# Appendix: Critical resistance for a flat supply impedance

**Model and conventions.** An ideal voltage source feeds a load node through a supply branch, a resistance $R_1$ in series with an inductance $L$. A decoupling branch, a resistance $R_2$ in series with a capacitance $C$, connects the same node to the return conductor. All four elements are lumped, constant and positive, and the load is an ideal current sink. Before $t=0$ the load draws no current and the circuit is at rest, with the capacitor charged to the source voltage.

The droop $v(t)$ is the source voltage minus the node voltage, so a positive $v$ is a fall at the load. The load current $i$ is the sum of $i_L$, delivered by the supply branch, and $i_C$, delivered by the decoupling branch. Capital letters with argument $s$ denote Laplace transforms, and $s=j\omega$ gives the response to a sinusoid of angular frequency $\omega$. Throughout,

$$R_0=\sqrt{\frac{L}{C}},\qquad \omega_0=\frac{1}{\sqrt{LC}},\qquad \tau=\sqrt{LC},$$

which implies $\omega_0=R_0/L$ and $\tau=L/R_0=R_0C$.

## Problem 1. The impedance and its two ends

Find the impedance $Z(s)=V(s)/I(s)$ seen by the load. Show that it can be independent of frequency only if $R_1=R_2$.

**Solution.** The droop across the supply branch is

$$v=R_1i_L+L\frac{di_L}{dt}.$$

The decoupling branch lowers the node voltage by its resistive drop and by the charge it has delivered:

$$v=R_2i_C+\frac1C\int_0^t i_C\,dt'.$$

With the circuit initially at rest, the transforms are $V=(R_1+sL)I_L$ and $V=(R_2+1/(sC))I_C$. The two branches share the same droop and their currents add, so they act in parallel:

$$Z(s)=\frac{(R_1+sL)\left(R_2+\dfrac{1}{sC}\right)}{R_1+R_2+sL+\dfrac{1}{sC}}
=\frac{(R_1+sL)(1+sR_2C)}{1+s(R_1+R_2)C+s^2LC}.$$

The second form follows on multiplying numerator and denominator by $sC$. Its limits are

$$Z(s\to0)=R_1,\qquad Z(s\to\infty)=R_2.$$

At low frequency the load sees the supply resistance, and at high frequency it sees the resistance in series with the capacitor. A constant impedance must have equal limits, hence $R_1=R_2$. This condition is necessary; Problem 2 finds what must be added to it.

## Problem 2. The critical resistance

Set $R_1=R_2=R$. Find every value of $R$ for which $Z$ is the same at all frequencies.

**Solution.** Write $D(s)=2R+sL+1/(sC)$ for the sum of the two branch impedances. The product of the branch impedances is

$$(R+sL)\left(R+\frac{1}{sC}\right)=R^2+\frac{L}{C}+R\left(sL+\frac{1}{sC}\right).$$

Since $sL+1/(sC)=D-2R$, the right side equals $RD+L/C-R^2$. Division by $D$ gives

$$Z(s)=R+\frac{R_0^2-R^2}{2R+sL+\dfrac{1}{sC}}.$$

The denominator varies with $s$. The second term is therefore constant if and only if its numerator vanishes, which for positive $R$ means

$$R=R_0=\sqrt{\frac{L}{C}},\qquad Z(s)=R_0 .$$

Together with Problem 1, this makes $R_1=R_2=\sqrt{L/C}$ both necessary and sufficient for a flat impedance.

The same result appears as a cancellation of poles and zeros. At $R=R_0$ the two factors of the numerator in Problem 1 become $R_0(1+s\tau)$ and $(1+s\tau)$, while the denominator becomes $(1+s\tau)^2$. The circuit still stores energy in $L$ and $C$, but the load terminals show a pure resistance.

## Problem 3. The impedance peak away from the critical value

Keep equal resistances $R$ in the branches. Find the least upper bound of $|Z(j\omega)|$ over all frequencies, and find the $R$ that makes this bound smallest.

**Solution.** Let $X=\omega L-1/(\omega C)$. The result of Problem 2 becomes

$$Z(j\omega)=\frac{R^2+R_0^2+jRX}{2R+jX}.$$

Taking the squared magnitude and separating $R^2$ gives

$$|Z|^2=\frac{(R^2+R_0^2)^2+R^2X^2}{4R^2+X^2}
=R^2+\frac{(R_0^2-R^2)(R_0^2+3R^2)}{4R^2+X^2}.$$

The frequency enters through $X^2$ alone. This quantity is zero at $\omega_0$ and grows without bound towards either end of the frequency axis. There are three cases.

- For $R<R_0$ the last term is positive and is largest at $X=0$. The impedance has a peak at $\omega_0$ of height
$$Z_{\mathrm{pk}}=\frac{R^2+R_0^2}{2R}.$$
- For $R=R_0$ the magnitude is $R_0$ at every frequency.
- For $R>R_0$ the last term is negative. The magnitude has a minimum at $\omega_0$ and approaches its upper bound $R$ at both ends of the axis.

In the first case,

$$Z_{\mathrm{pk}}-R_0=\frac{(R-R_0)^2}{2R}>0,$$

and in the third case the bound $R$ exceeds $R_0$ by assumption. Thus $R=R_0$ gives the smallest upper bound on the impedance that equal branch resistances can reach with the given $L$ and $C$. Lowering $R$ below $R_0$ reduces the impedance at both ends of the axis but raises it at $\omega_0$.

The three cases found from $|Z|^2$ are plotted as $|Z|/R_0$ against $\omega/\omega_0$, with $L$ and $C$ fixed and equal branch resistances of 0.4 $R_0$, $R_0$ and 1.5 $R_0$. The smallest resistance gives a peak of 1.45 $R_0$ at $\omega_0$, and the largest gives a minimum there. Only the curve for $R=R_0$ is flat.

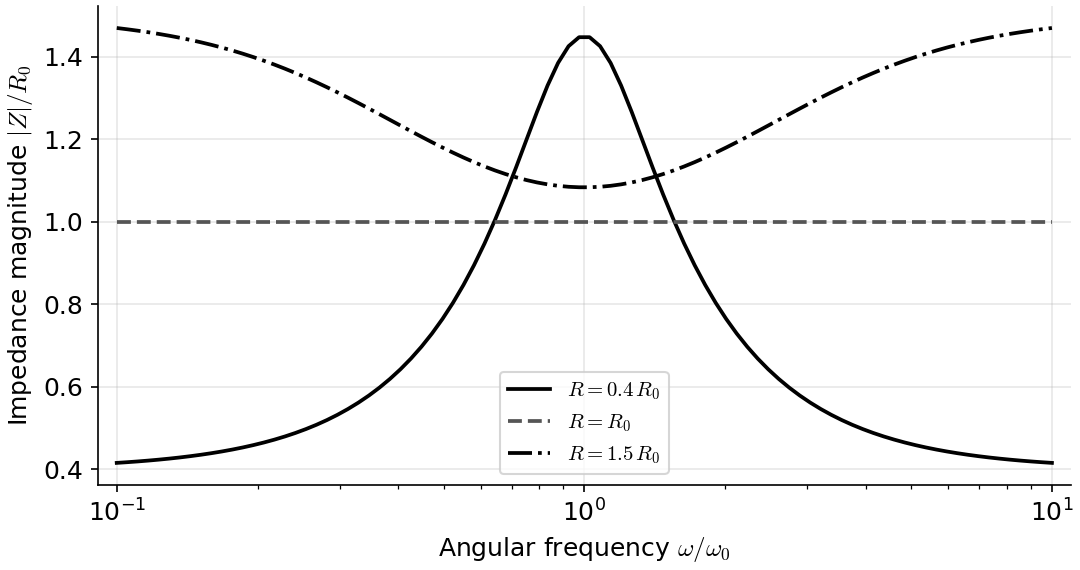

## Problem 4. The droop after a current step

At $t=0$ the load current jumps from zero to $I$. Find $v(t)$ for equal branch resistances $R$. For $R<R_0$, find the largest droop and compare it with $IR_0$.

**Solution.** The transform of the step is $I/s$, so

$$V(s)=\frac{IR}{s}+\frac{I(R_0^2-R^2)}{sD(s)},\qquad
sD(s)=L\left[\left(s+\frac RL\right)^2+\frac{R_0^2-R^2}{L^2}\right].$$

For $R<R_0$ define $\omega_d=\sqrt{R_0^2-R^2}/L$. The inverse transform is

$$v(t)=I\left[R+\sqrt{R_0^2-R^2}\;e^{-Rt/L}\sin\omega_dt\right],\qquad t>0.$$

The droop jumps to $IR$, rings at $\omega_d$ and settles at $IR$. For $R>R_0$ the oscillation is replaced by a hyperbolic function:

$$v(t)=I\left[R-\sqrt{R^2-R_0^2}\;e^{-Rt/L}\sinh\!\left(\frac{\sqrt{R^2-R_0^2}}{L}\,t\right)\right].$$

This response does not ring, but it does vary with time: the droop starts at $IR$, decreases temporarily and returns to $IR$. At $R=R_0$ the second term of $V(s)$ vanishes, and

$$v(t)=IR_0,\qquad t>0.$$

The response is then a single step without any transient.

To find the largest droop for $R<R_0$, put $R=R_0\cos\theta$ with $0<\theta<\pi/2$. Then $\omega_d=(R_0/L)\sin\theta$, and $dv/dt=0$ requires $\tan\omega_dt=\tan\theta$. The extrema lie at $\omega_dt=\theta+n\pi$ with $n=0,1,2,\dots$. They alternate in sign about $IR$, and each deviation is smaller than the one before by the factor $e^{-\pi\cot\theta}$. The first is therefore the largest droop:

$$v_{\max}=IR_0\left[\cos\theta+\sin^2\theta\;e^{-\theta\cot\theta}\right].$$

Its distance from $IR_0$ can be factored as

$$IR_0-v_{\max}=IR_0(1-\cos\theta)\left[1-(1+\cos\theta)e^{-\theta\cot\theta}\right].$$

Because $\theta>\sin\theta$, we have $\theta\cot\theta>\cos\theta>\ln(1+\cos\theta)$. The last bracket is positive, and $v_{\max}<IR_0$.

The critical resistance thus removes the ringing and minimises the impedance bound, but it does not minimise the droop after one isolated step. A smaller $R$ gives a smaller maximum for that step. A sinusoidal load at $\omega_0$ reverses the order, since Problem 3 gives $Z_{\mathrm{pk}}>R_0$.

## Problem 5. Currents inside the flat network

For $R_1=R_2=R_0$, find the two branch currents after the step. Then find the droop for a load current $i(t)$ of arbitrary shape.

**Solution.** The droop is constant at $IR_0$ after the step. The supply branch obeys

$$R_0i_L+L\frac{di_L}{dt}=IR_0,\qquad i_L(0)=0,$$

with the solution

$$i_L(t)=I\left(1-e^{-t/\tau}\right),\qquad i_C(t)=I-i_L(t)=Ie^{-t/\tau}.$$

The capacitor branch carries the whole step at first and hands it over to the supply branch with time constant $\tau$. The charge it delivers is

$$Q=\int_0^\infty i_C\,dt=I\tau .$$

The capacitor voltage therefore falls by $I\tau/C=IR_0$ in total. This equals the droop at the node, as it must once $i_C$ has vanished. During the transition, the decreasing resistive drop in the decoupling branch exactly offsets the increasing fall of the capacitor voltage.

For any load current that starts from rest and has a Laplace transform, $V(s)=R_0I(s)$, and hence

$$v(t)=R_0\,i(t).$$

The droop copies the load current without memory. If $0\le i(t)\le I$ at all times, the droop stays between zero and $IR_0$, whatever the sequence of steps.

## Problem 6. A board path with ceramic decoupling

A board path of 1 nH feeds a package that is decoupled by 10 µF of ceramic capacitance.

(a) Find the critical resistance, the resonance frequency $f_0=\omega_0/2\pi$ and the time constant.

(b) Each branch is assumed to have a resistance of 4 mΩ before any is added. Find the resistance to add to each branch, and compare the responses before and after the addition for a load step of 5 A and for a sinusoidal load component of amplitude 2 A at $f_0$.

(c) The capacitance is then assumed to fall to a fraction 0.6 of its initial value while the resistances stay at the value set in (b). Find the new impedance peak.

(d) Find the capacitance and the branch resistance that give a flat response with a droop of 25 mV for the same 5 A step and the same inductance.

**Solution.** (a) The definitions give

$$R_0=\sqrt{L/C},\qquad f_0=\frac{1}{2\pi\sqrt{LC}},\qquad \tau=\sqrt{LC},$$

with the values $R_0=$ 10 mΩ, $f_0=$ 1.59 MHz and $\tau=$ 100 ns. Each branch needs this total resistance $R_0$. It is not a sum to be divided between the branches.

(b) The resistance to add to each branch is $R_0-R=$ 6 mΩ. The formulas of Problems 3 and 4 give the comparison below.

| Quantity in the model | Before | After |
|---|---:|---:|
| Largest impedance magnitude (mΩ) | 14.5 | 10 |
| Droop amplitude for the sinusoidal load (mV) | 29 | 20 |
| Largest droop after the step (mV) | 45.3 | 50 |
| Settled droop after the step (mV) | 20 | 50 |
| Steady dissipation in the supply resistance (W) | 0.100 | 0.250 |

The added resistance removes the impedance peak and the ringing. In return, the settled droop and the steady dissipation rise in proportion to $R$, because the supply branch carries the full load current in the steady state. The largest droop after the isolated step also rises, in agreement with the inequality of Problem 4.

(c) Let $\kappa$ be the remaining fraction of the capacitance. The new critical resistance is $R_0/\sqrt\kappa=$ 12.9 mΩ, which exceeds the resistance installed. The first case of Problem 3 applies, with $R=R_0$ and with $R_0^2$ replaced by $R_0^2/\kappa$:

$$Z_{\mathrm{pk}}=\frac{R_0}{2}\left(1+\frac1\kappa\right).$$

The peak is 13.3 mΩ and lies at $f_0/\sqrt\kappa=$ 2.05 MHz. A flat impedance would return if both branch resistances were raised to the new critical value.

(d) A flat response has the droop $v=IR$, so the branch resistance must be $R=v/I=$ 5 mΩ. The condition $R=\sqrt{L/C}$ then fixes the capacitance:

$$C=\frac{L}{R^2}=\frac{LI^2}{v^2}.$$

The result is 40 µF. At fixed inductance and load step, the capacitance needed for a flat response grows as the inverse square of the permitted droop. At fixed capacitance, the same reduction in droop requires an inductance $L=R^2C$, which falls as the square of the permitted droop.